\section{Electrons induced in a two-dimensional channel by a semimetal contact}

\subsection*{Problem}

A bismuth contact lies on a monolayer MoS$_2$ channel, with one layer of hBN between them as a spacer. The stack is represented by a model: an ideal conductor, a uniform dielectric gap and a two-dimensional electron sheet. The parameters of the model are assumed, so the results belong to the model:

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Symbol & Assumed value \\
\hline
Semimetal Fermi level above the conduction edge, & & \\
\quad before charge transfer & $\Delta$ & $0.3$ eV \\
Distance from semimetal surface to electron sheet & $d$ & $0.6$ nm \\
Relative permittivity of the gap & $\varepsilon_r$ & $3$ \\
Conduction-band mass & $m^*$ & $0.5\,m_e$ \\
Spin and valley degeneracies & $g_s,\ g_v$ & $2,\ 2$ \\
\hline
\end{tabular}
\end{center}

The channel is undoped and has no gate. Gap states, fixed charges and intrinsic interface dipoles are left out of the model.

\begin{enumerate}
\item[(a)] Derive the electron density $n$ induced in the channel at $T=0$, and the position of the Fermi level above the conduction edge.
\item[(b)] Evaluate both, together with the electric field in the gap.
\item[(c)] Find the value of $\Delta$ that would induce $10^{13}$ cm$^{-2}$ at $T=0$.
\item[(d)] Find the density and the Fermi level at $300$ K, with the parameters of the table unchanged.
\end{enumerate}

\subsection*{Solution}

\paragraph{Conventions.} The elementary charge $e$ is positive, $n$ is a number per area, and $\varepsilon=\varepsilon_r\varepsilon_0$. The $z$ axis points from the semimetal surface at $z=0$ to the electron sheet at $z=d$. Let $\Phi$ be the work function of the semimetal and $\chi$ the electron affinity of the channel, both measured to a common vacuum level. Without interface dipoles, the offset before charge transfer is
\begin{equation}
\Delta=\chi-\Phi .
\end{equation}
A work function below the electron affinity therefore gives $\Delta>0$, the case treated here.

\paragraph{(a) Band filling.} The conduction band is parabolic and isotropic. Its states up to an energy $E$ above the edge fill a disc of radius $k=\sqrt{2m^*E}/\hbar$ in each valley. Their number per area is
\begin{equation}
g_sg_v\int_0^{k}\frac{k'\,dk'}{2\pi}
=\frac{g_sg_vm^*}{2\pi\hbar^2}\,E .
\end{equation}
The density of states is thus a constant,
\begin{equation}
D=\frac{g_sg_vm^*}{2\pi\hbar^2},
\end{equation}
and at $T=0$ a density $n$ places the Fermi level at
\begin{equation}
E_F-E_c=\frac{n}{D}.
\end{equation}

\paragraph{Electrostatics.} The transferred electrons leave a charge $+en$ per area on the semimetal surface and put $-en$ per area on the sheet. The field vanishes inside the ideal conductor and beyond the sheet, so Gauss's law gives the gap field
\begin{equation}
\mathcal{E}_z=\frac{en}{\varepsilon}.
\end{equation}
The potential at the sheet is lower than at the semimetal surface by $end/\varepsilon$. The energy of an electron is $-e$ times the potential, so the conduction edge rises relative to the semimetal Fermi level by
\begin{equation}
\delta E_c=\frac{e^2d}{\varepsilon}\,n .
\end{equation}

\paragraph{Equilibrium.} Charge flows until the two sides share one Fermi level. The initial offset $\Delta$, reduced by the rise of the edge, must equal the band filling:
\begin{equation}
\Delta-\frac{e^2d}{\varepsilon}\,n=\frac{n}{D}.
\end{equation}
Solving for $n$ gives
\begin{equation}
n=\frac{\Delta}{\dfrac{1}{D}+\dfrac{e^2d}{\varepsilon}},
\qquad
E_F-E_c=\frac{n}{D}=\frac{\Delta}{1+e^2Dd/\varepsilon}.
\end{equation}

An energy argument gives the same density. Relative to the uncharged state, the energy per area is
\begin{equation}
w(n)=\frac{n^2}{2D}+\frac{e^2d}{2\varepsilon}\,n^2-\Delta\,n .
\end{equation}
The first term is the band energy $\int_0^{n/D}DE\,dE$, the second is the field energy $\varepsilon\mathcal{E}_z^2d/2$, and the third is the energy released when $n$ electrons pass from the semimetal Fermi level to the original band edge. The condition $dw/dn=0$ is the equilibrium condition above, and $d^2w/dn^2=1/D+e^2d/\varepsilon>0$ makes the solution a minimum.

\paragraph{(b) Numbers at $T=0$.} The density of states is
\begin{align}
D&=\frac{2\times 2\times 0.5\times(9.11 \times 10^{-31}\ \mathrm{kg})}{2\pi\,(1.05 \times 10^{-34}\ \mathrm{J\,s})^2}\nonumber\\
&=2.61 \times 10^{37}\ \mathrm{J^{-1}\,m^{-2}}
=4.18 \times 10^{14}\ \mathrm{eV^{-1}\,cm^{-2}} .
\end{align}
The two terms in the denominator of $n$ are
\begin{align}
\frac1D&=2.39 \times 10^{-15}\ \mathrm{eV\,cm^2},\\
\frac{e^2d}{\varepsilon}
&=\frac{(1.60 \times 10^{-19}\ \mathrm{C})^2\,(6.00 \times 10^{-10}\ \mathrm{m})}{3\times(8.85 \times 10^{-12}\ \mathrm{C\,V^{-1}\,m^{-1}})}\nonumber\\
&=5.80 \times 10^{-37}\ \mathrm{J\,m^2}
=3.62 \times 10^{-14}\ \mathrm{eV\,cm^2}.
\end{align}
Their sum is $3.86 \times 10^{-14}\ \mathrm{eV\,cm^2}$, so
\begin{equation}
n=\frac{0.3\ \mathrm{eV}}{3.86 \times 10^{-14}\ \mathrm{eV\,cm^2}}
=7.78 \times 10^{12}\ \mathrm{cm^{-2}} .
\end{equation}
The Fermi level and the gap field are
\begin{equation}
E_F-E_c=\frac nD=18.6\ \mathrm{meV},
\qquad
\mathcal{E}_z=\frac{en}{\varepsilon}=0.469\ \mathrm{V\,nm^{-1}} .
\end{equation}
The edge rises by $e\mathcal{E}_zd=0.281$ eV. This rise and the band filling add up to $\Delta$, and the rise takes the larger share.

\paragraph{(c) Offset for a target density.} The equilibrium condition, read in the other direction, gives
\begin{align}
\Delta&=n\left(\frac1D+\frac{e^2d}{\varepsilon}\right)\nonumber\\
&=(10^{13}\ \mathrm{cm^{-2}})(3.86 \times 10^{-14}\ \mathrm{eV\,cm^2})
=0.386\ \mathrm{eV}.
\end{align}
At fixed $\chi$, the work function of the semimetal would have to be lower by a further $0.0858$ eV.

\paragraph{(d) Finite temperature.} Write $\mu=E_F-E_c$. Integrating the constant density of states with the Fermi function gives
\begin{equation}
n=\int_0^\infty\frac{D\,dE}{e^{(E-\mu)/k_BT}+1}
=Dk_BT\ln\!\left(1+e^{\mu/k_BT}\right).
\end{equation}
The electrostatic relation $\mu=\Delta-e^2nd/\varepsilon$ is unchanged. With $x=n/(Dk_BT)$ and $\lambda=e^2Dd/\varepsilon$, the two relations combine to
\begin{equation}
\ln(e^x-1)+\lambda x=\frac{\Delta}{k_BT}.
\end{equation}
The left side increases from $-\infty$ to $+\infty$ for $x>0$, so there is one root. Here $k_BT=25.9$ meV and $\lambda=15.1$, and the root is $x=0.759$. Hence
\begin{align}
n&=xDk_BT=8.20 \times 10^{12}\ \mathrm{cm^{-2}},\\
\mu&=k_BT\ln(e^x-1)=3.31\ \mathrm{meV}.
\end{align}
The density exceeds its $T=0$ value by $5.4$\%. The sign of this change follows from $\ln(e^x-1)<x$, which turns the equation for $x$ into $(1+\lambda)x>\Delta/k_BT$, or $n>\Delta/(1/D+e^2d/\varepsilon)$. The larger density raises the edge further, so $\mu$ falls below its $T=0$ value. It is positive but smaller than $k_BT$: at this temperature the model channel is not strongly degenerate.

How large must $\Delta$ be for the Fermi level at $300$ K to lie $k_BT$ above the conduction edge? The figure shows $E_F-E_c$ against $\Delta$ at $T=0$ and at $300$ K, with $d=0.6$ nm, $\varepsilon_r=3$ and $m^*=0.5\,m_e$ held fixed. The warm curve starts below the edge, reaches $k_BT$ at $\Delta=0.54$ eV, well above the offset of the table, and draws closer to the $T=0$ line as $\Delta$ grows.

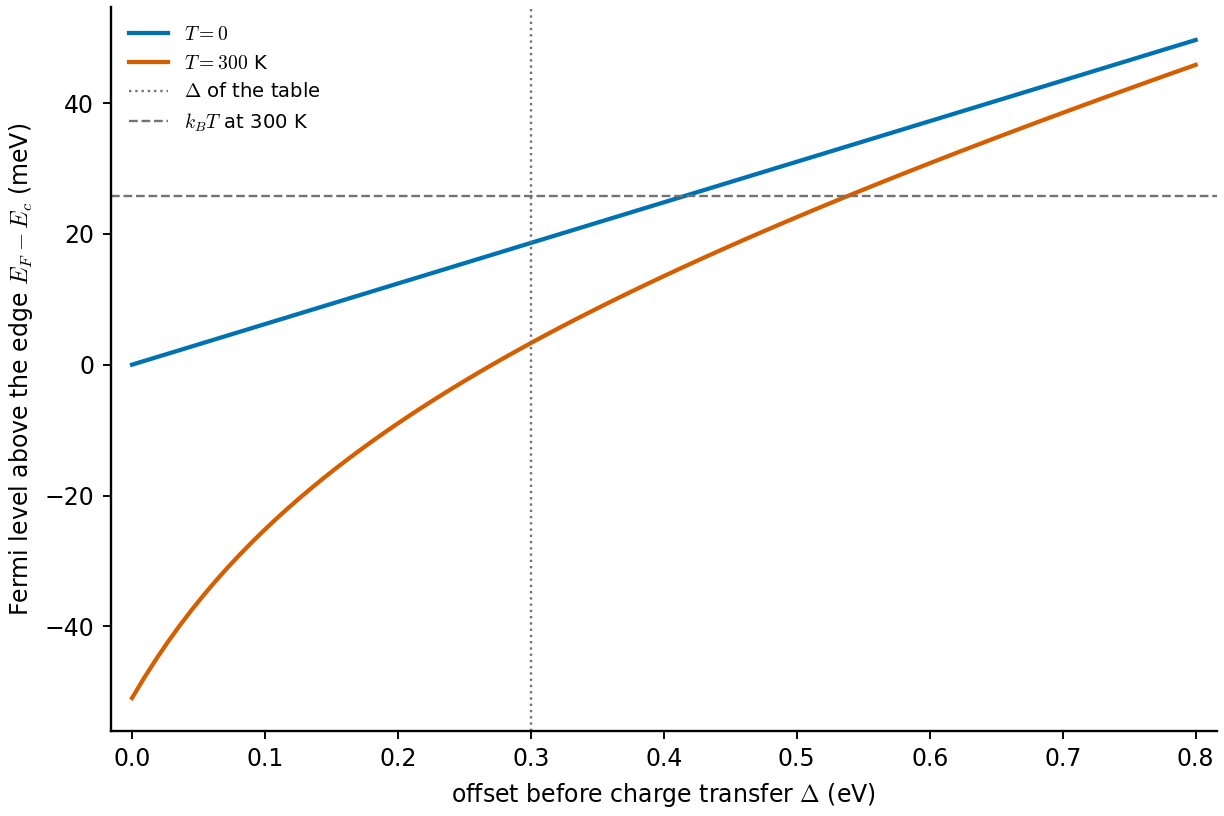

